# The spin restriction behind the unified ROHF Fock matrix

The unified Fock matrix of restricted open-shell Hartree–Fock (ROHF) theory has fixed off-diagonal blocks and arbitrary diagonal blocks. Its derivation assumes that α and β electrons share one set of spatial orbitals. This **spin restriction** removes one term from the energy gradient, namely the closed–virtual block of the open-shell exchange operator. Restoring that term changes the spin density in first order and the energy in second order.

In the model of triplet O₂ defined below, with both spin densities keeping the molecular symmetry, dropping the restriction lowers the energy by 19.1 meV. Measured from the ROHF levels with $F^\alpha$ in the diagonal blocks for α electrons and $F^\beta$ for β electrons, where $F^\alpha$ and $F^\beta$ are the Fock matrices of the two spins, the largest shift of a valence level is 0.11 eV. Four named choices of the diagonal blocks spread the valence levels by 1.35 to 10.4 eV and leave the energy and the densities unchanged.

## Conventions

The wave function is a single determinant of real orthonormal orbitals in a fixed finite basis. It has $N_\alpha$ and $N_\beta$ electrons of the two spins, and $S=(N_\alpha-N_\beta)/2$. The Hamiltonian is spin-free, with one-electron part $h$. The label $\omega$ stands for either spin.

Two-electron integrals $(\mu\nu|\lambda\tau)$ are in chemists' notation, with $\mu\nu$ belonging to the first electron. For a symmetric matrix $P$, the Coulomb and exchange matrices are

$$
J[P]_{\mu\nu}=\sum_{\lambda\tau}(\mu\nu|\lambda\tau)P_{\lambda\tau},\qquad
K[P]_{\mu\nu}=\sum_{\lambda\tau}(\mu\lambda|\nu\tau)P_{\lambda\tau}.
$$

Let $P^\omega$ project on the occupied orbitals of spin $\omega$, and let $P=P^\alpha+P^\beta$. The electronic energy and the two Fock matrices are

$$
E=\operatorname{tr}hP+\tfrac12\operatorname{tr}PJ[P]-\tfrac12\sum_\omega\operatorname{tr}P^\omega K[P^\omega],\qquad
F^\omega=h+J[P]-K[P^\omega]. \tag{1}
$$

The energy is quadratic in the densities. A change of any size in them therefore changes it by

$$
\Delta E=\sum_\omega\operatorname{tr}F^\omega\delta P^\omega+\tfrac12\operatorname{tr}\delta P\,J[\delta P]-\tfrac12\sum_\omega\operatorname{tr}\delta P^\omega K[\delta P^\omega], \tag{2}
$$

where $F^\omega$ is evaluated before the change. Equations (1) and (2) hold with or without the spin restriction.

An ROHF determinant divides one set of orbitals into three shells. Closed orbitals (c, index $i$) hold two electrons, open orbitals (o, index $t$) hold one α electron, and virtual orbitals (v, index $a$) are empty. In terms of the shell projectors, $P^\alpha=P_{\rm c}+P_{\rm o}$ and $P^\beta=P_{\rm c}$. Define the mean Fock matrix $\bar F=(F^\alpha+F^\beta)/2$ and the open-shell exchange matrix $K^{\rm o}=K[P_{\rm o}]$. Since $K$ is linear in its argument,

$$
F^\alpha=\bar F-\tfrac12K^{\rm o},\qquad F^\beta=\bar F+\tfrac12K^{\rm o}. \tag{3}
$$

## Where the restriction enters

Start from an ROHF determinant and give each spin its own small rotation, $\phi_\mu\to\phi_\mu+\sum_\nu\kappa^\omega_{\nu\mu}\phi_\nu$, with $\kappa^\omega$ real and antisymmetric. To first order, $\delta P^\omega=\kappa^\omega P^\omega-P^\omega\kappa^\omega$. This commutator connects orbitals that are occupied for spin $\omega$ with orbitals that are empty for it. The first term of (2) then gives

$$
\delta E=2\sum_{ti}F^\beta_{ti}\kappa^\beta_{ti}+2\sum_{at}F^\alpha_{at}\kappa^\alpha_{at}+2\sum_{ai}\left(F^\alpha_{ai}\kappa^\alpha_{ai}+F^\beta_{ai}\kappa^\beta_{ai}\right).
$$

The closed–open rotation of the α orbitals is absent because it mixes two occupied orbitals. The open–virtual rotation of the β orbitals is absent because it mixes two empty ones. Setting $\kappa^\alpha=\kappa^\beta$ in these two blocks therefore excludes no first-order change of the densities.

In the closed–virtual block both spins contribute. Split their angles into a common part $\eta$ and an opposite part $\xi$, so that $\kappa^\alpha_{ai}=\eta_{ai}+\xi_{ai}$ and $\kappa^\beta_{ai}=\eta_{ai}-\xi_{ai}$. With (3),

$$
\delta E=2\sum_{ti}F^\beta_{ti}\kappa^\beta_{ti}+2\sum_{at}F^\alpha_{at}\kappa^\alpha_{at}+4\sum_{ai}\bar F_{ai}\eta_{ai}-2\sum_{ai}K^{\rm o}_{ai}\xi_{ai}. \tag{4}
$$

**The spin restriction is the condition $\xi_{ai}=0$.** It deletes the last sum in (4). The remaining angles are independent, so the restricted energy is stationary when

$$
F^\beta_{\rm co}=0,\qquad F^\alpha_{\rm ov}=0,\qquad \bar F_{\rm cv}=0. \tag{5}
$$

## The unified matrix and its freedom

The three conditions (5) say that one symmetric matrix is block diagonal. With rows and columns in the order c, o, v, it is

$$
R=\begin{pmatrix}
R_{\rm cc}&F^\beta_{\rm co}&\bar F_{\rm cv}\\
F^\beta_{\rm oc}&R_{\rm oo}&F^\alpha_{\rm ov}\\
\bar F_{\rm vc}&F^\alpha_{\rm vo}&R_{\rm vv}
\end{pmatrix}. \tag{6}
$$

The gradient fixes each off-diagonal block up to a non-zero factor. It places no condition on the diagonal blocks, because rotations within a shell do not appear in (4). We may therefore pick a pair of numbers $(A,B)$ for each shell and fill its diagonal block with

$$
AF^\alpha+BF^\beta=(A+B)\bar F+\tfrac12(B-A)K^{\rm o}. \tag{7}
$$

Such a choice is a **canonicalisation**, and we call the eigenvalues of $R$ its levels. Four named choices give the following pairs and operators.

| Choice | Closed | Open | Virtual |
|---|---|---|---|
| Guest–Saunders | $(\frac12,\frac12)$: $\bar F$ | $(\frac12,\frac12)$: $\bar F$ | $(\frac12,\frac12)$: $\bar F$ |
| Roothaan | $(-\frac12,\frac32)$: $\bar F+K^{\rm o}$ | $(\frac12,\frac12)$: $\bar F$ | $(\frac32,-\frac12)$: $\bar F-K^{\rm o}$ |
| McWeeny–Diercksen | $(\frac13,\frac23)$: $\bar F+\frac16K^{\rm o}$ | $(\frac13,\frac13)$: $\frac23\bar F$ | $(\frac23,\frac13)$: $\bar F-\frac16K^{\rm o}$ |
| Davidson | $(\frac12,\frac12)$: $\bar F$ | $(1,0)$: $\bar F-\frac12K^{\rm o}$ | $(1,0)$: $\bar F-\frac12K^{\rm o}$ |

Suppose that (5) holds, that $R$ is diagonalised block by block, and that each eigenvector keeps the occupation of its block. The diagonalisation is then an orthogonal transformation within each shell. It leaves $P_{\rm c}$ and $P_{\rm o}$ unchanged, and with them the charge density, the spin density and the energy (1).

The levels do depend on $(A,B)$. Adding a constant $C$ to $h$ shifts the levels of a block by $(A+B)C$. The open-shell levels of McWeeny and Diercksen thus move by $2C/3$ when the other levels move by $C$, so their distance from the others depends on the zero of energy.

## Dropping the restriction

### The gradient that is left

At an ROHF solution the first three sums of (4) vanish. Equations (3) and (5) leave

$$
F^\alpha_{ai}=-\tfrac12K^{\rm o}_{ai},\qquad F^\beta_{ai}=+\tfrac12K^{\rm o}_{ai},\qquad \delta E=-2\sum_{ai}K^{\rm o}_{ai}\xi_{ai}. \tag{8}
$$

The two spins have equal and opposite closed–virtual gradients, which cancel in the restricted problem. The ROHF determinant is stationary in the unrestricted problem if and only if $K^{\rm o}_{\rm cv}=0$. A canonicalisation multiplies this block from the left and right by orthogonal matrices. That preserves $\sum_{ai}(K^{\rm o}_{ai})^2$, so no choice of $(A,B)$ can remove the gradient.

Collect all independent angles in a vector $z$ and expand to second order, $\Delta E=g^{\mathsf T}z+\frac12z^{\mathsf T}Hz$. By (8), $g$ has the entries $-2K^{\rm o}_{ai}$ in the directions $\xi_{ai}$ and zeros elsewhere. If the Hessian $H$ is invertible, the stationary point of this expansion is

$$
z=-H^{-1}g,\qquad \Delta E=-\tfrac12\,g^{\mathsf T}H^{-1}g.
$$

The orbitals therefore change in first order in $K^{\rm o}_{\rm cv}$, and the energy changes in second order.

### One closed–virtual pair

To evaluate the correction, we require both spin densities to keep the point-group symmetry of the nuclei. We also suppose that a single pair of orbitals belongs to different shells and to the same symmetry species, a non-degenerate closed orbital $i$ and a virtual orbital $a$. The allowed change is then one rotation for each spin,

$$
\phi_i^\omega=\cos\theta_\omega\,\phi_i+\sin\theta_\omega\,\phi_a,\qquad \theta_\alpha=\eta+\xi,\quad\theta_\beta=\eta-\xi.
$$

With $X=|i\rangle\langle a|+|a\rangle\langle i|$ and $Y=|a\rangle\langle a|-|i\rangle\langle i|$, the densities change by

$$
\delta P^\omega=\sin\theta_\omega\cos\theta_\omega\,X+\sin^2\theta_\omega\,Y. \tag{9}
$$

Define the coupling $k$, the mean gap $G$ and the exchange difference $d$ by

$$
k=K^{\rm o}_{ai},\qquad G=\bar F_{aa}-\bar F_{ii},\qquad d=K^{\rm o}_{aa}-K^{\rm o}_{ii}.
$$

Equations (3) and (8) give $\operatorname{tr}F^\omega X=\mp k$ and $\operatorname{tr}F^\omega Y=G\mp d/2$, with the upper signs for α. To second order in the angles, the last two terms of (2) need just the part $\theta_\omega X$ of (9). The definitions of $J$ and $K$ give

$$
\operatorname{tr}XJ[X]=4(ia|ia),\qquad \operatorname{tr}XK[X]=2(ii|aa)+2(ia|ia).
$$

Inserting these traces in (2) yields

$$
\begin{aligned}
\Delta E={}&-k(\theta_\alpha-\theta_\beta)+(G-\tfrac12d)\theta_\alpha^2+(G+\tfrac12d)\theta_\beta^2\\
&+2(ia|ia)(\theta_\alpha+\theta_\beta)^2-\left[(ii|aa)+(ia|ia)\right](\theta_\alpha^2+\theta_\beta^2).
\end{aligned}
$$

In terms of the opposite and common angles this reads

$$
\Delta E=-2k\xi+2D_\xi\xi^2+2D_\eta\eta^2-2d\,\xi\eta, \tag{10}
$$

$$
D_\xi=G-(ii|aa)-(ia|ia),\qquad D_\eta=G-(ii|aa)+3(ia|ia).
$$

The cross term arises because the α and β gaps differ by $d$. Setting the derivative with respect to $\eta$ to zero gives $\eta=d\,\xi/(2D_\eta)$. Substitution reduces (10) to $-2k\xi+2D\xi^2$, where $D=D_\xi-d^2/(4D_\eta)$. For $D_\eta>0$ and $D>0$ the quadratic form has a minimum, and the **first correction** is

$$
\xi=\frac{k}{2D},\qquad \eta=\frac{kd}{4DD_\eta},\qquad \Delta E=-\frac{k^2}{2D}. \tag{11}
$$

None of these quantities contains $A$ or $B$. The orbitals $i$ and $a$ are also the same in every canonicalisation, since each is alone in its symmetry species within its shell.

### Densities and spin

By (9), the total density changes in first order by $2\eta X$. The spin density becomes

$$
P^\alpha-P^\beta=P_{\rm o}+2\xi X=P_{\rm o}+\frac{k}{D}X. \tag{12}
$$

The added term is the spin polarisation of the closed shell.

For a single determinant, in units of $\hbar^2$, $\langle\hat S^2\rangle=S(S+1)+N_\beta-\operatorname{tr}P^\alpha P^\beta$. Every occupied β orbital other than $\phi_i^\beta$ still lies in the occupied α space. The orbital $\phi_i^\beta$ has overlap $\cos2\xi$ with $\phi_i^\alpha$ and is orthogonal to the other occupied α orbitals. Hence

$$
\langle\hat S^2\rangle-S(S+1)=\sin^22\xi\approx\frac{k^2}{D^2}. \tag{13}
$$

To leading order, the energy lowering equals $D/2$ times this excess. In the one-pair problem, any energy gained by dropping the restriction thus comes with a loss of pure spin.

## A model of the O₂ valence shell

### Basis, integrals and orbitals

The model has two equivalent centres and twelve valence electrons. Each centre carries orbitals $s$, $p_x$, $p_y$ and $p_z$, and all eight are taken as orthonormal. The two $p_z$ orbitals point at each other along the bond, and the $x$ and $y$ axes of the two centres are parallel. All parameters below are assumed, so every number that follows belongs to the model.

On one centre, with $p$ and $p'$ two different $p$ orbitals, the non-zero integrals are

$$
(ss|ss)=(ss|pp)=U,\qquad (sp|sp)=K_{sp},\qquad (pp'|pp')=K_{pp},
$$

$$
(pp|pp)=U+\tfrac43K_{pp},\qquad (pp|p'p')=U-\tfrac23K_{pp}.
$$

Between the centres we keep $(\mu\mu|\nu\nu)=\gamma$ and set all other integrals to zero. The assumed values are $U$ = 20 eV, $\gamma$ = 10 eV, $K_{sp}$ = 4 eV and $K_{pp}$ = 1 eV.

Let $s_g$ and $z_g$ be the normalised sums of the two $s$ and the two $p_z$ orbitals, and let $s_u$ and $z_u$ be the normalised differences. With an assumed mixing angle $\varphi$ = 0.35 rad, the σ orbitals are

$$
\begin{aligned}
2\sigma_g&=\cos\varphi\,s_g+\sin\varphi\,z_g,&\quad 3\sigma_g&=-\sin\varphi\,s_g+\cos\varphi\,z_g,\\
2\sigma_u&=\cos\varphi\,s_u-\sin\varphi\,z_u,&\quad 3\sigma_u&=\sin\varphi\,s_u+\cos\varphi\,z_u.
\end{aligned}
$$

The $1\pi_u$ pair consists of the normalised sums of the $p_x$ and of the $p_y$ orbitals, and the $1\pi_g$ pair of the differences. We take $2\sigma_g$, $2\sigma_u$, $3\sigma_g$ and $1\pi_u$ as closed, $1\pi_g$ as open with $S=1$, and $3\sigma_u$ as virtual.

We specify $\bar F$ as diagonal in these orbitals. Its assumed eigenvalues are −42 eV for $2\sigma_g$, −28 eV for $2\sigma_u$, −19 eV for $1\pi_u$, −18 eV for $3\sigma_g$, −7 eV for $1\pi_g$ and 12 eV for $3\sigma_u$. This defines $h$ through (1), and $h$ is held fixed from here on.

The determinant satisfies (5). The block $\bar F_{\rm cv}$ vanishes by construction, and the other two blocks vanish because no closed or virtual orbital has $\pi_g$ symmetry. The one pair that shares a species across shells is $i=2\sigma_u$, $a=3\sigma_u$, so (11) applies.

### The open-shell exchange matrix

The projector $P_{\rm o}$ has diagonal elements $\frac12$ on each $p_x$ and $p_y$ orbital, and elements $-\frac12$ between like π orbitals on the two centres. In the atomic basis, $K^{\rm o}$ therefore has the diagonal elements $K_{sp}$ on $s$, $K_{pp}$ on $p_z$, and $\frac12U+\frac76K_{pp}$ on $p_x$ and $p_y$. Its element between like π orbitals on the two centres is $-\gamma/2$.

Transforming to the molecular orbitals gives the diagonal elements

$$
K^{\rm o}_{2\sigma}=K_{sp}\cos^2\varphi+K_{pp}\sin^2\varphi,\qquad K^{\rm o}_{3\sigma}=K_{sp}\sin^2\varphi+K_{pp}\cos^2\varphi,
$$

$$
K^{\rm o}_{1\pi_u}=\tfrac12(U-\gamma)+\tfrac76K_{pp},\qquad K^{\rm o}_{1\pi_g}=\tfrac12(U+\gamma)+\tfrac76K_{pp},
$$

where the σ expressions hold for both parities. The same transformation gives

$$
k=\tfrac12(K_{sp}-K_{pp})\sin2\varphi,\qquad d=-(K_{sp}-K_{pp})\cos2\varphi. \tag{14}
$$

The coupling $k$ needs both $s$–$p$ mixing and unequal exchange of the $s$ and $p_z$ orbitals with the open shell. It contains neither $U$ nor $\gamma$.

The element of $K^{\rm o}$ between $2\sigma_g$ and $3\sigma_g$ is $-k$. A choice with $B\ne A$ in the closed block therefore rotates these two orbitals into each other, without changing $P_{\rm c}$.

### Levels in the four canonicalisations

Diagonalising (7) in each shell gives the following levels, in eV. The spread is the highest minus the lowest of the four values.

| Level | Guest–Saunders | Roothaan | McWeeny–Diercksen | Davidson | Spread |
|---|---|---|---|---|---|
| $3\sigma_u$ (v) | 12.00 | 10.65 | 11.77 | 11.32 | 1.35 |
| $1\pi_g$ (o) | -7.00 | -7.00 | -4.67 | -15.08 | 10.42 |
| $3\sigma_g$ (c) | -18.00 | -16.60 | -17.77 | -18.00 | 1.40 |
| $1\pi_u$ (c) | -19.00 | -12.83 | -17.97 | -19.00 | 6.17 |
| $2\sigma_u$ (c) | -28.00 | -24.35 | -27.39 | -28.00 | 3.65 |
| $2\sigma_g$ (c) | -42.00 | -38.40 | -41.39 | -42.00 | 3.60 |

All four columns describe the same determinant with the same energy. Even the order of the levels depends on the choice: $1\pi_u$ lies below $3\sigma_g$ in the Guest–Saunders column and above it in the Roothaan column.

## Size of the correction in the model

### Energy and spin

Equation (11) needs two further integrals. Products of orbitals on different centres do not contribute, so each centre supplies half of each of the following orbital products:

$$
\begin{aligned}
ii&:\ \cos^2\varphi\,s^2+\sin^2\varphi\,p_z^2-\sin2\varphi\,sp_z,\\
aa&:\ \sin^2\varphi\,s^2+\cos^2\varphi\,p_z^2+\sin2\varphi\,sp_z,\\
ia&:\ \tfrac12\sin2\varphi\,(s^2-p_z^2)+\cos2\varphi\,sp_z.
\end{aligned}
$$

The product $ia$ carries no net charge on either centre, so $\gamma$ drops out of $(ia|ia)$. With $W=\frac12(K_{sp}-\frac13K_{pp})\sin^22\varphi$, the integrals are

$$
(ii|aa)=\tfrac12(U+\gamma)-W,\qquad (ia|ia)=\tfrac12K_{sp}-W.
$$

Their values are 14.2 eV and 1.24 eV. Equation (14) gives $k$ = 0.966 eV and $d$ = −2.29 eV, and the gap is $G$ = 40 eV. It follows that $D_\xi$ = 24.52 eV, $D_\eta$ = 29.48 eV and $D$ = 24.48 eV. Both conditions for a minimum over the two angles are met.

The $s$ orbital of one centre has the diagonal element $\frac12\sin2\varphi$ in $X$. By (12) it acquires the spin population $\xi\sin2\varphi$, and the $p_z$ orbital acquires the opposite amount. Both populations are zero in ROHF, for every canonicalisation.

To measure the terms omitted from (10), we also insert the finite rotation (9) in (2) and minimise numerically over both angles.

| Quantity | Leading order | Full minimisation |
|---|---|---|
| $\xi$ (rad) | 0.01974 | 0.01972 |
| $\eta$ (rad) | −7.68 × 10⁻⁴ | −7.43 × 10⁻⁴ |
| $\Delta E$ (meV) | −19.07 | −19.06 |
| $\langle\hat S^2\rangle-2$ | 0.001559 | 0.001555 |
| $s$ spin population per centre | 0.01272 | 0.01273 |

The leading order reproduces $\xi$, the energy, the spin excess and the spin population to within 1 %.

Inserting the finite rotation (9) in (2) gives the energy change plotted below along each angle, with the other angle held at zero and $\varphi$ = 0.35 rad. Along the common angle $\eta$, which the spin restriction allows, the ROHF determinant at the origin is a minimum. Along the opposite angle $\xi$ the energy passes through the origin with slope $-2k$ and reaches its lowest value near $\xi=k/(2D)$, gaining almost all of the 19.1 meV found by minimising over both angles.

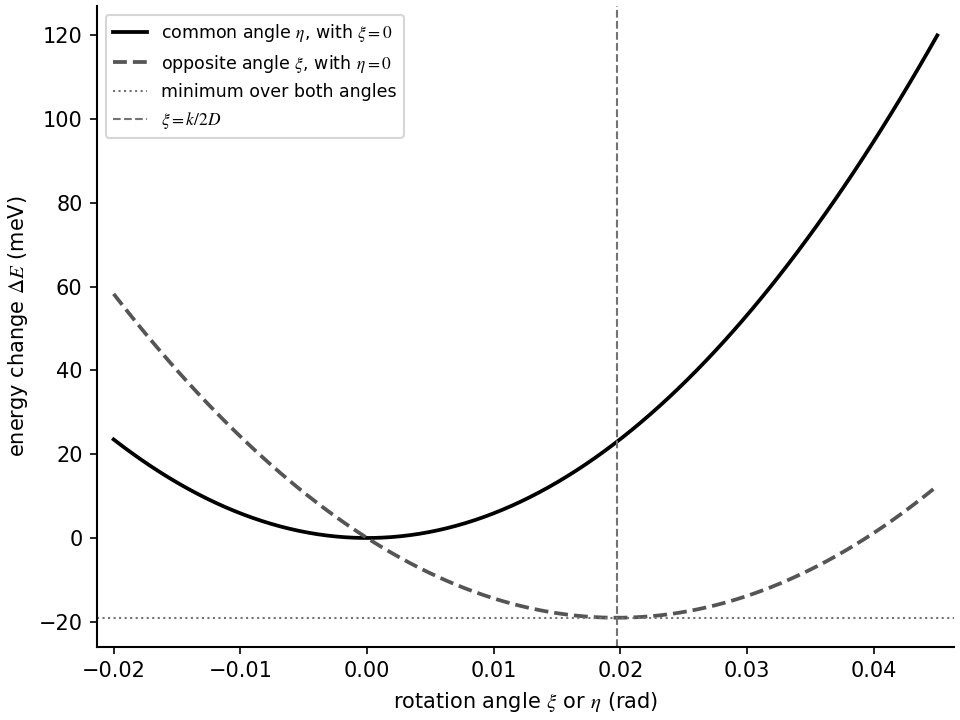

The sign of the polarisation follows from (14). The rotated $2\sigma_u$ orbital has the mixing angle $\varphi-\theta_\omega$, and $K_{sp}>K_{pp}$ makes $\xi$ positive. The α electron thus gains $s$ character, which increases its exchange stabilisation by the open shell, while the β electron loses $s$ character.

### Valence levels

At the minimum over the two angles, each $F^\omega$ commutes with its own $P^\omega$. It can then be diagonalised without mixing occupied and empty orbitals, and we take its eigenvalues as the unrestricted levels.

For $k=0$ the restricted and unrestricted determinants coincide, and both Fock matrices of the model are block diagonal in c, o and v. The α levels are then those of the choice $(1,0)$ in all three blocks, and the β levels those of $(0,1)$. We therefore measure the shifts from these two canonicalisations. The unrestricted levels come from rebuilding (1) with the fully minimised densities.

| Level | ROHF $(1,0)$ (eV) | α shift (meV) | ROHF $(0,1)$ (eV) | β shift (meV) |
|---|---|---|---|---|
| $3\sigma_u$ | 11.32 | -21.6 | 12.68 | 41.8 |
| $1\pi_g$ | -15.08 | -18.4 | 1.08 | 19.7 |
| $3\sigma_g$ | -18.67 | 101.4 | -17.31 | -107.7 |
| $1\pi_u$ | -22.08 | -18.4 | -15.92 | 19.7 |
| $2\sigma_u$ | -29.82 | 30.6 | -26.18 | -49.8 |
| $2\sigma_g$ | -43.83 | -92.4 | -40.19 | 99.8 |

The two π levels shift equally. The density change lies in the σ space, so with the model's integrals it alters the one-centre π elements of $F^\omega$ and leaves the two-centre π elements unchanged.

The largest shift, 0.108 eV, is less than a tenth of the smallest spread among the four named canonicalisations, 1.35 eV. The choice of $(A,B)$ enters the levels through (7) and changes neither energy nor density. Dropping the restriction changes both, through the angles (11). These sizes hold for one real determinant in the eight-orbital model, with the assumed parameters and with both spin densities keeping the symmetry of the molecule.